# Relaxation, dephasing and equilibrium of a Si/SiGe charge qubit with a resistive gate

## Problem

I model a Si/SiGe double quantum dot holding one electron by two states: the electron in the left dot ($\sigma_z=+1$) or in the right dot ($\sigma_z=-1$). In terms of Pauli matrices the qubit Hamiltonian is

$$H_q=\frac{\hbar}{2}\left(\varepsilon\,\sigma_z+\Delta\,\sigma_x\right).$$

The detuning $\varepsilon$ and the tunnel frequency $\Delta>0$ are angular frequencies, and a positive $\varepsilon$ raises the left dot. A gate voltage fluctuation $\delta V$ changes the energy of the left dot relative to the right one by $\eta e\,\delta V$, where $e$ is the elementary charge and $\eta$ is a dimensionless lever arm. The gate has a capacitance $C$ to ground and is connected to an ideal voltage source through a resistance $R$ at temperature $T$. I take this linear circuit to be the whole environment of the qubit.

The first four entries below are assumed parameters of a model device, so the numerical results are those of the model.

| Quantity | Value | Status |
|---|---|---|
| Tunnel splitting $\hbar\Delta$ | 0.04 meV | assumed |
| Lever arm $\eta$ | 0.1 | assumed |
| Gate resistance $R$ | 200 Ω | assumed |
| Gate capacitance $C$ | 2 fF | assumed |
| Temperature $T$ | 0.2 K | given |
| Detuning $\hbar\varepsilon$ at the working point | 0.03 meV | given |

I want to find:

1. the dimensionless coupling $\alpha$ of the qubit to the circuit;
2. the relaxation time $T_1$, the coherence time $T_2$ and the equilibrium polarization $\langle\sigma_z\rangle_{\rm eq}$ at weak coupling;
3. their values at the working point, at zero detuning and at $\hbar\varepsilon=$ 0.12 meV;
4. the motion of $\langle\sigma_z\rangle$ at the working point when the electron starts in the left dot;
5. the temperatures at which zero detuning gives the longest $T_2$, and the largest resistance that allows $T_2=$ 500 ns at the working point.

## Solution

### 1. The circuit as an Ohmic bath

I represent the linear circuit by harmonic modes with frequencies $\omega_k$ and annihilation operators $b_k$. The total Hamiltonian is then the spin-boson Hamiltonian

$$H=H_q+\frac12\sigma_zX+\sum_k\hbar\omega_k b_k^\dagger b_k,\qquad X=\eta e\,\delta V=\sum_k\hbar\lambda_k\,(b_k+b_k^\dagger).$$

My convention for $\alpha$ is fixed by the factor $1/2$ in the coupling and by the spectral density

$$G(\omega)=\sum_k\lambda_k^2\,\delta(\omega-\omega_k)=\frac{2\alpha\omega}{1+\omega^2/\omega_c^2},\qquad\omega>0,$$

which is Ohmic, $G=2\alpha\omega$, far below the cutoff $\omega_c$. I use the two-sided, unsymmetrized noise spectrum

$$S(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\langle X(t)X(0)\rangle ,$$

with the average taken in the thermal state $\rho_B$ of the uncoupled modes. With the Bose occupation $n=1/(e^{\hbar\omega/k_BT}-1)$, the mode expansion gives $S(\omega)=2\pi\hbar^2G(\omega)(n+1)$ and $S(-\omega)=2\pi\hbar^2G(\omega)\,n$ for $\omega>0$. One expression covers both signs of the frequency:

$$S(\omega)=\frac{4\pi\alpha\hbar^2\,\omega}{\left(1-e^{-\hbar\omega/k_BT}\right)\left(1+\omega^2/\omega_c^2\right)}.\tag{1}$$

Seen from the gate, $R$ and $C$ are in parallel, so the impedance has $\mathrm{Re}\,Z=R/(1+\omega^2R^2C^2)$. For a linear circuit in thermal equilibrium the fluctuation-dissipation theorem gives the voltage spectrum, in the same convention, as

$$S_V(\omega)=\frac{2\hbar\omega\,\mathrm{Re}\,Z(\omega)}{1-e^{-\hbar\omega/k_BT}}.$$

Since $S=\eta^2e^2S_V$, comparison with (1) yields

$$\alpha=\frac{\eta^2e^2R}{2\pi\hbar}=\eta^2\frac{R}{R_K},\qquad R_K=\frac{h}{e^2},\qquad\omega_c=\frac1{RC}.\tag{2}$$

With the data, $\alpha=$ 0.0100 × 200 Ω / (25813 Ω) = 7.75 × 10⁻⁵, and $\omega_c=$ 2.50 × 10¹² s⁻¹.

### 2. Rates and equilibrium

**Eigenbasis.** I define the level splitting $E$ and the mixing angle $\theta$, with $0<\theta<\pi$, by

$$E=\hbar\Omega=\hbar\sqrt{\Delta^2+\varepsilon^2},\qquad\sin\theta=\frac{\Delta}{\Omega},\qquad\cos\theta=\frac{\varepsilon}{\Omega},$$

so that $\tan\theta=\Delta/\varepsilon$. The rotated Pauli matrices

$$\tau_z=\cos\theta\,\sigma_z+\sin\theta\,\sigma_x,\qquad\tau_x=\cos\theta\,\sigma_x-\sin\theta\,\sigma_z,\qquad\tau_y=\sigma_y$$

bring the qubit Hamiltonian to $H_q=E\tau_z/2$, and the operator that couples to the bath becomes

$$\sigma_z=\cos\theta\,\tau_z-\sin\theta\,\tau_x.\tag{3}$$

With $\tau_\pm=(\tau_x\pm i\tau_y)/2$, the coupling in the interaction picture is $W(t)=X(t)\sum_\omega A_\omega e^{-i\omega t}$. The sum runs over $\omega=0,\pm\Omega$, with

$$A_0=\tfrac12\cos\theta\,\tau_z,\qquad A_{\pm\Omega}=-\tfrac12\sin\theta\,\tau_\mp .$$

**Premises.** I make four assumptions.

- The initial state is a product of a qubit state and $\rho_B$, and $\alpha\ll1$. I work to second order in $W$, which is first order in $\alpha$ (Born approximation).
- The decay rates are small compared with $\omega_c$ and $k_BT/\hbar$ (Markov approximation). These are the scales on which the bath correlation decays, because the poles of (1) lie at $\pm i\omega_c$ and at the nonzero integer multiples of $2\pi i\,k_BT/\hbar$.
- The decay rates and the shift of the qubit frequency are small compared with $\Omega$ (secular approximation).
- The qubit frequency lies in the Ohmic range, $\Omega\ll\omega_c$.

**Master equation.** The first-order term vanishes because $\langle X\rangle=0$. Under the first two premises the reduced density matrix in the interaction picture obeys the Born-Markov equation

$$\dot\rho_I=-\frac1{\hbar^2}\int_0^\infty ds\;\mathrm{Tr}_B\big[W(t),[W(t-s),\rho_I(t)\otimes\rho_B]\big].$$

Expanding the double commutator produces terms proportional to $e^{i(\omega'-\omega)t}$. By the third premise I drop those with $\omega'\ne\omega$, which leaves

$$\dot\rho_I=\frac1{\hbar^2}\sum_\omega K(\omega)\left(A_\omega\rho_IA_\omega^\dagger-A_\omega^\dagger A_\omega\rho_I\right)+\text{h.c.},$$

$$K(\omega)=\int_0^\infty ds\,e^{i\omega s}\langle X(s)X(0)\rangle=\frac{S(\omega)}2+\frac{i}{2\pi}\,\mathrm P\!\int_{-\infty}^{\infty}\frac{S(\nu)\,d\nu}{\omega-\nu},$$

where P denotes the principal value.

The imaginary part of $K$ adds the Hamiltonian $\sum_\omega\mathrm{Im}K(\omega)\,A_\omega^\dagger A_\omega/\hbar$, which is diagonal in the eigenbasis. It changes the precession frequency to $\Omega'=\Omega+\delta\Omega$, with $\delta\Omega=\sin^2\theta\,[\mathrm{Im}K(\Omega)-\mathrm{Im}K(-\Omega)]/4\hbar^2$. Inserting (1) and combining positive and negative $\nu$, I get

$$\frac{\delta\Omega}{\Omega}=\alpha\sin^2\theta\;\mathrm P\!\int_0^\infty\frac{\nu\coth(\hbar\nu/2k_BT)\,d\nu}{(1+\nu^2/\omega_c^2)(\Omega^2-\nu^2)}.\tag{4}$$

The real part of $K$ gives the damping. With $\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}$, the equation in the Schrödinger picture reads

$$\dot\rho=-\frac{i\Omega'}2[\tau_z,\rho]+\Gamma_\downarrow\mathcal D[\tau_-]\rho+\Gamma_\uparrow\mathcal D[\tau_+]\rho+\frac{\Gamma_\varphi}2\mathcal D[\tau_z]\rho,$$

$$\Gamma_\downarrow=\frac{\sin^2\theta}{4\hbar^2}S(\Omega),\qquad\Gamma_\uparrow=\frac{\sin^2\theta}{4\hbar^2}S(-\Omega),\qquad\Gamma_\varphi=\frac{\cos^2\theta}{2\hbar^2}S(0).$$

By the fourth premise I replace $1+\Omega^2/\omega_c^2$ by 1 in $S(\pm\Omega)$. The zero-frequency limit of (1) is $S(0)=4\pi\alpha\hbar k_BT$. With $n$ evaluated at $\Omega$, the three rates are

$$\Gamma_\downarrow=\pi\alpha\,\Omega\sin^2\theta\,(n+1),\qquad\Gamma_\uparrow=\pi\alpha\,\Omega\sin^2\theta\;n,\qquad\Gamma_\varphi=2\pi\alpha\cos^2\theta\,\frac{k_BT}{\hbar}.$$

**Bloch equations.** For the averages $m_j=\mathrm{Tr}(\tau_j\rho)$ and $m_+=m_x+im_y$, the master equation gives

$$\dot m_z=-(\Gamma_\downarrow+\Gamma_\uparrow)\,m_z-(\Gamma_\downarrow-\Gamma_\uparrow),\qquad\dot m_+=\left(i\Omega'-\frac{\Gamma_\downarrow+\Gamma_\uparrow}2-\Gamma_\varphi\right)m_+.\tag{5}$$

I define $T_1$ as the decay time of $m_z$ towards its stationary value and $T_2$ as the decay time of $|m_+|$. Using $2n+1=\coth(E/2k_BT)$, I read off

$$\boxed{\frac1{T_1}=\pi\alpha\sin^2\theta\,\frac E\hbar\coth\frac E{2k_BT}}\tag{6}$$

$$\boxed{\frac1{T_2}=\frac1{2T_1}+2\pi\alpha\cos^2\theta\,\frac{k_BT}\hbar}\tag{7}$$

The stationary solution of (5) has $m_+=0$ and $m_z^{\rm eq}=-1/(2n+1)=-\tanh(E/2k_BT)$, which is the Gibbs state of $H_q$. Equation (3) converts it to the charge polarization:

$$\boxed{\langle\sigma_z\rangle_{\rm eq}=-\cos\theta\,\tanh\frac E{2k_BT}}\tag{8}$$

The rates (6) and (7) are of first order in $\alpha$. Equation (8) is of zeroth order, since $\alpha$ cancels in the ratio of the rates. For $\varepsilon>0$ the polarization is negative, so the electron favours the lower, right dot.

### 3. Numbers

At the working point the splitting is $E=$ 0.0500 meV, so $\Omega=$ 7.60 × 10¹⁰ s⁻¹. The angle has $\cos\theta=$ 0.600 and $\sin\theta=$ 0.800. The thermal energy is $k_BT=$ 0.0172 meV, or $k_BT/\hbar=$ 2.62 × 10¹⁰ s⁻¹. Hence $E/2k_BT=$ 1.45, with hyperbolic cotangent 1.12.

Substitution in (6), (7) and (8) gives:

- $1/T_1=$ π × 7.75 × 10⁻⁵ × 0.640 × 7.60 × 10¹⁰ s⁻¹ × 1.12 = 1.32 × 10⁷ s⁻¹, so $T_1=$ **75.7 ns**.
- $\Gamma_\varphi=$ 2π × 7.75 × 10⁻⁵ × 0.360 × 2.62 × 10¹⁰ s⁻¹ = 4.59 × 10⁶ s⁻¹.
- $1/T_2=$ 6.61 × 10⁶ s⁻¹ + 4.59 × 10⁶ s⁻¹ = 1.12 × 10⁷ s⁻¹, so $T_2=$ **89.3 ns**.
- $\langle\sigma_z\rangle_{\rm eq}=$ −0.600 × 0.896 = **−0.537**.

The equilibrium probability of the left dot is $(1+\langle\sigma_z\rangle_{\rm eq})/2=$ 0.231. Repeating the steps for the other two detunings completes the table.

| $\hbar\varepsilon$ (meV) | $E$ (meV) | $T_1$ (ns) | $\Gamma_\varphi$ (s⁻¹) | $T_2$ (ns) | $\langle\sigma_z\rangle_{\rm eq}$ |
|---|---|---|---|---|---|
| 0 | 0.0400 | 55.5 | 0 | 111 | 0 |
| 0.03 | 0.0500 | 75.7 | 4.59 × 10⁶ | 89.3 | −0.537 |
| 0.12 | 0.126 | 213 | 1.15 × 10⁷ | 72.4 | −0.947 |

At zero detuning $\cos\theta=0$, so $\Gamma_\varphi$ vanishes and $T_2=2T_1$. Equation (6) can be written as $1/T_1=\pi\alpha(\Delta^2/\Omega)\coth(\hbar\Omega/2k_BT)$. Both factors that contain $\Omega$ decrease as it grows, so $T_1$ rises with $|\varepsilon|$.

I now check the premises against these values. In all three rows $k_BT/\hbar<\Omega<\omega_c$, and the largest decay rate is 6.9 × 10⁻⁴ times $k_BT/\hbar$, which meets the Markov and secular conditions on the rates. Keeping the cutoff factor would divide $1/T_1$ by $1+\Omega^2/\omega_c^2$, where $\Omega^2/\omega_c^2$ is 9.2 × 10⁻⁴ at the working point and 0.0059 at the largest detuning. Numerical integration of (4) at the working point gives −3.08 for the principal value, so $\delta\Omega/\Omega=$ −1.5 × 10⁻⁴.

### 4. Motion from the left dot

The state with $\sigma_z=+1$ has $m_z(0)=\cos\theta$ and $m_+(0)=-\sin\theta$. The solutions of (5) are

$$m_z(t)=m_z^{\rm eq}+(\cos\theta-m_z^{\rm eq})\,e^{-t/T_1},\qquad m_+(t)=-\sin\theta\;e^{i\Omega't-t/T_2}.$$

Inserting them in (3), I find

$$\langle\sigma_z(t)\rangle=\langle\sigma_z\rangle_{\rm eq}+\left(\cos^2\theta-\langle\sigma_z\rangle_{\rm eq}\right)e^{-t/T_1}+\sin^2\theta\;e^{-t/T_2}\cos\Omega't .$$

At the working point the nonoscillating term starts at 0.897 and decays in 75.7 ns. The oscillation starts with amplitude 0.640, has frequency $\Omega'/2\pi=$ 12.1 GHz and decays in 89.3 ns, a time that contains 1080 periods. The three terms add up to 1 at $t=0$, and the sum tends to −0.537 at long times.

### 5. Best detuning and largest resistance

I introduce $x=E/2k_BT$ and its zero-detuning value $x_0=\hbar\Delta/2k_BT$, so that $x\ge x_0$ and $\sin^2\theta=x_0^2/x^2$. Equations (6) and (7) combine to

$$\frac1{T_2}=\Gamma_\infty\left[1+x_0^2f(x)\right],\qquad f(x)=\frac{x\coth x-2}{2x^2},\qquad\Gamma_\infty=\frac{2\pi\alpha k_BT}{\hbar}.\tag{9}$$

Since $f\to0$ as $x\to\infty$, the rate $\Gamma_\infty$ is the large-detuning limit of this Ohmic formula. Here $1/\Gamma_\infty=$ 78.4 ns.

The function $u(x)=x\coth x$ rises from 1 without bound, because $u'=(\sinh x\cosh x-x)/\sinh^2x>0$ and $u>x$. Therefore $f$ has a single zero $x_*$, at which $u=2$; solving numerically, I get $x_*=$ 1.915. Above $x_*$ the function $f$ is positive. Below $x_*$ it is negative and increasing, because both terms of

$$f'(x)=\frac{u'}{2x^2}+\frac{2-u}{x^3}$$

are positive there. This leaves two cases.

- If $x_0<x_*$, then $f(x)>f(x_0)$ for every $x>x_0$, and zero detuning gives the longest $T_2$.
- If $x_0>x_*$, then $f(x_0)>0$. Because $f$ tends to zero, (9) gives a longer $T_2$ at sufficiently large detuning than at zero detuning, provided that this detuning still satisfies $\Omega\ll\omega_c$.

Zero detuning is thus the best choice for temperatures above

$$T_*=\frac{\hbar\Delta}{2x_*k_B},$$

which is $T_*=$ **0.121 K** for the model. The given temperature of 0.2 K lies above it, so the longest coherence time at this temperature and resistance is the zero-detuning value, 111 ns.

The plot below shows $T_2$ from (7) against the detuning at the given temperature of 0.2 K, at $T_*=$ 0.121 K and at one temperature below $T_*$, with $\hbar\Delta=$ 0.04 meV and $\alpha=$ 7.75 × 10⁻⁵ held fixed. At the given temperature and at $T_*$, the coherence time is longest at zero detuning. On the curve below $T_*$ it passes through a shallow minimum and then rises above its zero-detuning value.

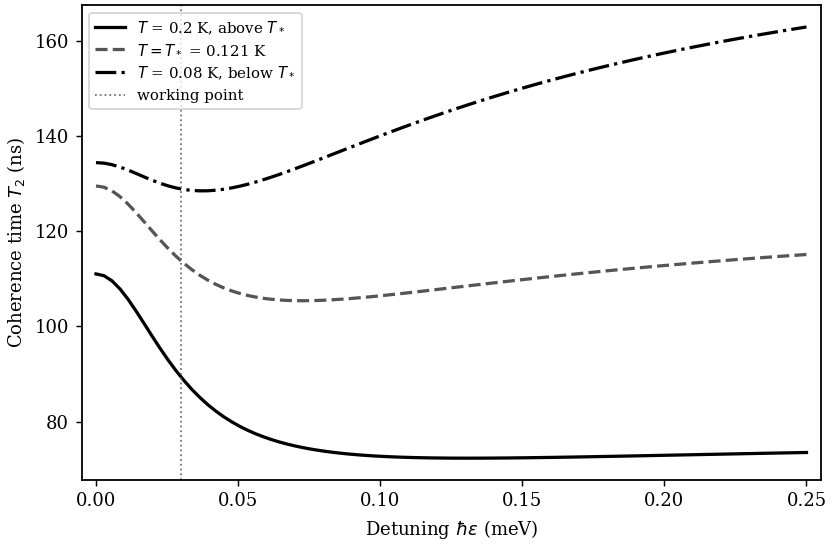

Finally, (2) makes $\alpha$ proportional to $R$, so (6) and (7) make $T_2$ proportional to $1/R$ at fixed $\varepsilon$, $\Delta$, $\eta$ and $T$. The target at the working point requires

$R\le$ 200 Ω × 89.3 ns / (500 ns) = **35.7 Ω**.

Lowering the resistance to this value reduces the rates and raises $\omega_c$, so the conditions on the rates and on $\Omega/\omega_c$ remain satisfied. It lengthens $T_1$ to 424 ns and, by (8), leaves the equilibrium polarization at −0.537.